# Cubic shrinkage law and lifetime of a void

A void in a crystal releases vacancies because its surface costs energy. When diffusion carries these vacancies away and the distant crystal stays at the equilibrium vacancy density, the cube of the void radius falls linearly with time. This tutorial derives that law, the lifetime that follows from it, and bounds on the error made by linearising the capillary term.

## Premises and conventions

The void is a sphere of radius $r(t)$, with $r(0)=r_0$. The following premises hold throughout.

1. The void is empty, and the external pressure is zero.
2. The surface energy per area, $\gamma_s$, is isotropic and independent of $r$. Elastic energy is left out.
3. One vacancy occupies one lattice site of volume $\Omega$. Transferring a vacancy from the void to the crystal reduces the void volume by $\Omega$.
4. Vacancies form a dilute ideal solution with number density $C$, so that $\Omega C\ll1$. Their diffusivity is $D_V$. They are the only defects that exchange matter with the void.
5. The temperature $T$ is constant. Far from the void, sinks hold $C=C_V^*$, the density in equilibrium with a flat surface.
6. The void is isolated: no other source or sink disturbs the spherical diffusion field around it.
7. The diffusion field is quasi-steady, which means that it takes its steady form for the current radius.

Here $C_V^*$ is a number per volume, and $k$ is Boltzmann's constant. The distance from the void centre is $\rho$, and a flux is positive when it points outward.

## Step 1: Vacancy density at the curved surface

The surface energy of the void is $G_s=4\pi r^2\gamma_s$ and its volume is $V=4\pi r^3/3$. Therefore

$$\frac{dG_s}{dV}=\frac{8\pi r\gamma_s}{4\pi r^2}=\frac{2\gamma_s}{r}.$$

Moving one vacancy from the void into the crystal changes $V$ by $-\Omega$. For a void containing many vacancies, this small change lowers the surface energy by $2\gamma_s\Omega/r$.

The vacancy also enters the solution in the crystal. Relative to equilibrium with a flat surface, its chemical potential there is

$$\mu_V=kT\ln\frac{C}{C_V^*}.$$

The total free energy change for the transfer is $\mu_V-2\gamma_s\Omega/r$. Local equilibrium requires this change to vanish, which gives the density next to the void:

$$C_s(r)=C_V^*\exp\!\left(\frac{\lambda}{r}\right),\qquad \lambda=\frac{2\gamma_s\Omega}{kT}.$$

The length $\lambda$ is the capillary length in this convention. Since $\lambda/r>0$, the density at the void exceeds the distant density, and vacancies flow outward.

## Step 2: Diffusion away from the void

In the steady state the diffusion equation for a spherical field is

$$\frac{1}{\rho^2}\frac{d}{d\rho}\left(\rho^2\frac{dC}{d\rho}\right)=0.$$

Integrating twice gives $C=A+B/\rho$. The condition $C(\infty)=C_V^*$ fixes $A=C_V^*$. The condition $C(r)=C_s$ fixes $B=r(C_s-C_V^*)$. The profile is therefore

$$C(\rho)=C_V^*+(C_s-C_V^*)\frac{r}{\rho}.$$

Fick's first law gives the outward flux per area, $-D_V\,dC/d\rho$. Multiplying by the area $4\pi\rho^2$ gives the number of vacancies that leave per unit time:

$$I=4\pi rD_V(C_s-C_V^*).$$

This current does not depend on $\rho$, as conservation of vacancies in a steady field requires.

## Step 3: From vacancy current to shrinkage rate

When the surface moves inward by $-dr$, the void gives up $4\pi r^2(-dr)/\Omega$ vacancies. Of these, $4\pi r^2(-dr)C_s$ remain in the newly formed crystal layer. The rest diffuse away:

$$4\pi r^2\left(\frac1\Omega-C_s\right)\left(-\frac{dr}{dt}\right)=I.$$

Premise 4 allows $C_s$ to be dropped beside $1/\Omega$. Inserting $I$ and $C_s$ then gives

$$\frac{dr}{dt}=-\frac{\Omega D_VC_V^*}{r}\left[\exp\!\left(\frac{\lambda}{r}\right)-1\right].$$

This is the rate equation with the full capillary exponential. It is called the full law below.

## Step 4: Linearisation and integration

For $\lambda/r\ll1$, the expansion $e^{\lambda/r}-1=\lambda/r+\dots$ gives, to first order,

$$\frac{dr}{dt}=-\frac{\Omega D_VC_V^*\lambda}{r^2}
=-\frac{2\gamma_s\Omega^2D_VC_V^*}{kT\,r^2}.$$

One factor $1/r$ comes from the diffusion gradient, and the other comes from the capillary driving force. Multiplying by $3r^2$ turns the left side into the derivative of $r^3$:

$$\frac{d(r^3)}{dt}=-\frac{6\gamma_s\Omega^2D_VC_V^*}{kT}.$$

The right side is constant under the premises. Integration from $0$ to $t$ gives the cubic shrinkage law:

$$\boxed{r^3=r_0^3-\frac{6\gamma_s\Omega^2D_VC_V^*}{kT}\,t}$$

Setting $r=0$ defines the cubic-law lifetime:

$$\boxed{\tau=\frac{r_0^3kT}{6\gamma_s\Omega^2D_VC_V^*}}$$

In terms of $\tau$, the law reads $r=r_0(1-t/\tau)^{1/3}$ for $0\le t\le\tau$.

Three consequences follow directly.

- Doubling the initial radius multiplies the lifetime by 8.
- Shrinking to half the initial radius takes $7/8$ of the lifetime, because $1-(1/2)^3=7/8$.
- The void volume falls linearly with time. The number of vacancies released per unit time is therefore constant:

$$I=4\pi D_VC_V^*\lambda=\frac{8\pi\gamma_s\Omega D_VC_V^*}{kT}.$$

If the equilibrium vacancy content is given as a site fraction $c_V^*=\Omega C_V^*$, the coefficient in the cubic law becomes $6\gamma_s\Omega D_Vc_V^*/(kT)$. One factor of $\Omega$ is then contained in the site fraction.

## Step 5: Why the lifetime survives the last stage

The condition $\lambda/r\ll1$ cannot hold all the way to $r=0$. The lifetime formula therefore needs a separate argument. Define

$$\varepsilon=\frac{\lambda}{r_0},\qquad u=\frac r{r_0}.$$

The definition of $\tau$ can be rewritten as

$$\tau=\frac{r_0^2}{3\varepsilon\Omega D_VC_V^*}.$$

Separating variables in the full law gives the time needed to reach the scaled radius $u$:

$$\frac{t_{\rm full}(u)}{\tau}=3\varepsilon\int_u^1\frac{v\,dv}{e^{\varepsilon/v}-1}
=3\int_u^1v^2\,\frac{x}{e^x-1}\,dv,\qquad x=\frac{\varepsilon}{v}.$$

The last fraction can be bounded from both sides. For $x>0$, the inequality $e^x-1>x$ makes it smaller than 1. For the lower bound, use the identity

$$\frac{x}{e^x-1}+\frac x2=\frac x2\coth\frac x2.$$

Since $\tanh y<y$ for $y>0$, the right side exceeds 1. Hence

$$1-\frac x2<\frac{x}{e^x-1}<1.$$

Inserting these bounds and integrating gives, for $0\le u<1$,

$$1-u^3-\frac{3\varepsilon}{4}(1-u^2)<\frac{t_{\rm full}(u)}{\tau}<1-u^3.$$

At closure, $u=0$, this becomes

$$1-\frac{3\varepsilon}{4}<\frac{\tau_{\rm full}}{\tau}<1.$$

The full law thus gives a shorter lifetime than the cubic law, and the relative difference is less than $3\varepsilon/4$. It tends to zero as $\lambda/r_0$ tends to zero. A small initial ratio is therefore sufficient for the lifetime formula, even though the local expansion fails near closure.

The value $\tau_{\rm full}$ extrapolates the continuum rate equation to zero radius. The same upper bound shows that the time this equation assigns to radii below $r_1$ is less than $\tau(r_1/r_0)^3$. The final stage contributes little time when $r_1\ll r_0$.

## Step 6: The quasi-steady field

The start-up of the diffusion field provides a measure for premise 7. Hold the sphere at radius $r_0$, start with $C=C_V^*$ everywhere outside it, and raise the surface density to $C_s$ at $t=0$. The function $\rho(C-C_V^*)$ obeys the one-dimensional diffusion equation. The solution with these conditions is

$$C-C_V^*=(C_s-C_V^*)\frac{r_0}{\rho}\,
\operatorname{erfc}\!\left(\frac{\rho-r_0}{2\sqrt{D_Vt}}\right).$$

Its gradient at $\rho=r_0$ gives the current

$$I(t)=4\pi r_0D_V(C_s-C_V^*)\left(1+\frac{r_0}{\sqrt{\pi D_Vt}}\right).$$

The second term in the bracket is the transient excess. Its average over the interval from $0$ to $\tau$ is

$$\eta=\frac1\tau\int_0^\tau\frac{r_0\,dt}{\sqrt{\pi D_Vt}}
=\frac{2r_0}{\sqrt{\pi D_V\tau}}
=2\sqrt{\frac{3\varepsilon\Omega C_V^*}{\pi}}.$$

The last form uses $D_V\tau=r_0^2/(3\varepsilon\Omega C_V^*)$. A low vacancy site fraction makes this start-up excess small: each vacancy removes one site volume from the void, while the surrounding field stores few vacancies per site.

## Step 7: What diffusion control means

Local equilibrium at the surface was used in Step 1. To state when it holds, let the surface release vacancies with a finite exchange velocity $k_s$. The actual density beside the surface is now $C_b$, and the net release per area is $k_s(C_s-C_b)$. In the quasi-steady state this equals the diffusive flux:

$$k_s(C_s-C_b)=\frac{D_V(C_b-C_V^*)}{r}.$$

Solving for the excess density gives

$$C_b-C_V^*=\frac{C_s-C_V^*}{1+\delta/r},\qquad \delta=\frac{D_V}{k_s}.$$

The linearised shrinkage rate is reduced by the same factor:

$$\frac{dr}{dt}=-\frac{\Omega D_VC_V^*\lambda}{r(r+\delta)}.$$

Separating variables and integrating from $r$ to $r_0$ gives

$$\frac t\tau=1-\frac{r^3}{r_0^3}+\frac{3\delta}{2r_0}\left(1-\frac{r^2}{r_0^2}\right).$$

At closure the lifetime is $\tau[1+3\delta/(2r_0)]$. Diffusion control is the limit $\delta/r_0\to0$, in which the cubic law returns. The illustration below uses this limit.

## Numerical illustration: a void in a silicon model at 1100 °C

Consider a void of initial radius 20 nm in a model silicon crystal at 1100 °C, or 1373.15 K. The material parameters of the model are assumed:

| Assumed parameter | Value |
|---|---:|
| Surface energy $\gamma_s$ | 1.2 J/m² |
| Site volume $\Omega$ | 0.02 nm³ |
| Vacancy diffusivity $D_V$ | 10⁻⁵ cm²/s |
| Equilibrium vacancy density $C_V^*$ | 5 × 10¹² cm⁻³ |

**Check the premises.** The capillary length is $\lambda=$ 2.53 nm, so $\varepsilon=\lambda/r_0=$ 0.127. At the initial radius, the vacancy site fraction beside the void is $\Omega C_s=$ 1.13 × 10⁻¹⁰. The mean start-up excess is $\eta=$ 6.95 × 10⁻⁶. Both of these last two values are below one thousandth.

**Find the lifetime.** The cubic law gives

$\tau=$ 1.05 × 10⁴ s.

Over this time the void releases 1.68 × 10⁶ vacancies, at a constant rate of 159 per second.

**Find the radius after an anneal.** After 3600 s, the cubic law gives

$r=r_0(1-t/\tau)^{1/3}=$ 17.4 nm.

**Assess the linearisation.** Numerical integration of the full law gives the comparison below.

| Final state | Time, cubic law (s) | Time, full law (s) |
|---|---:|---:|
| Half the initial radius | 9220 | 8490 |
| Closure | 1.05 × 10⁴ | 9570 |

The full-law lifetime is 0.909 times the cubic-law lifetime. This ratio lies between the lower bound $1-3\varepsilon/4=$ 0.905 and the upper bound 1. These times belong to the model with its assumed parameters; since $\tau\propto1/(D_VC_V^*)$, halving the product $D_VC_V^*$ doubles the lifetime.

The initial radius $r_0$ is varied in the plot of the lifetime ratio $\tau_{\rm full}/\tau$, while the temperature stays at 1100 °C, the surface energy at 1.2 J/m² and the site volume at 0.02 nm³. The ratio lies between its two bounds and rises towards 1 as the void becomes larger. For small voids the full law gives a markedly shorter lifetime than the cubic law.

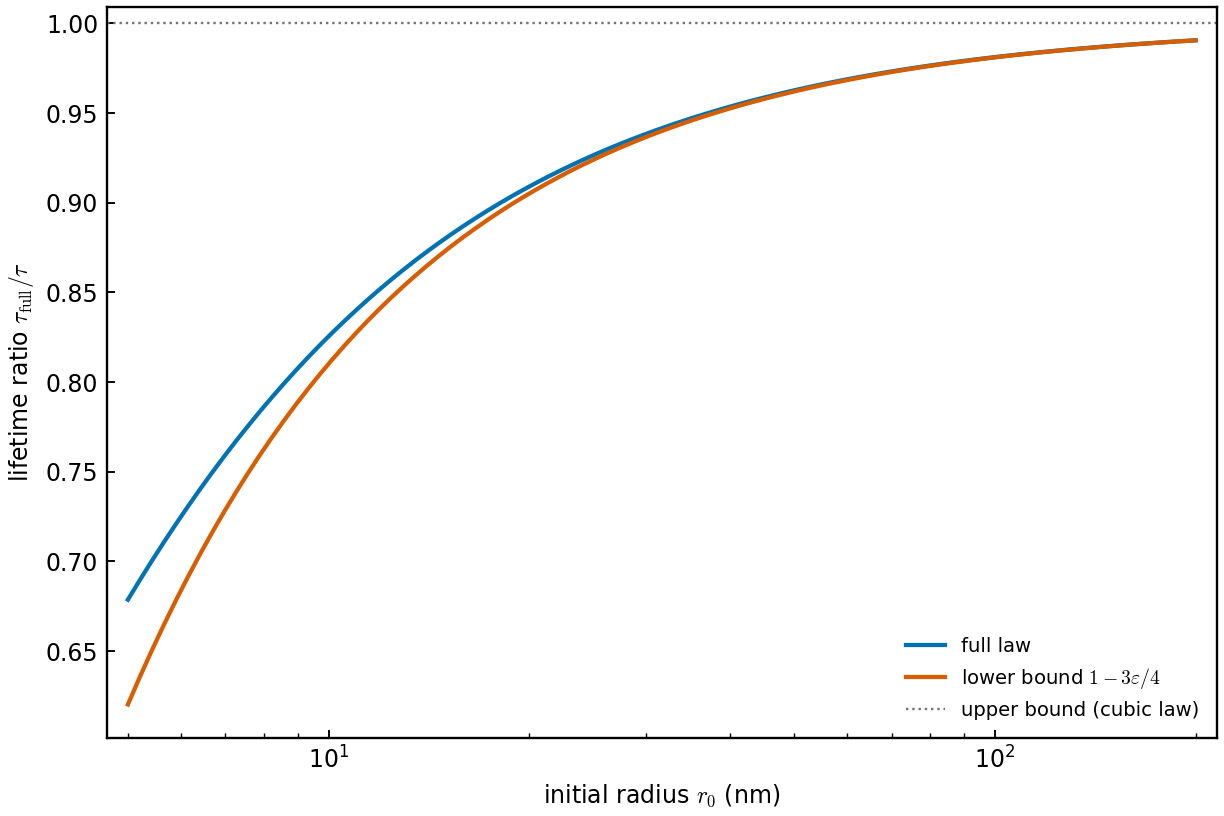

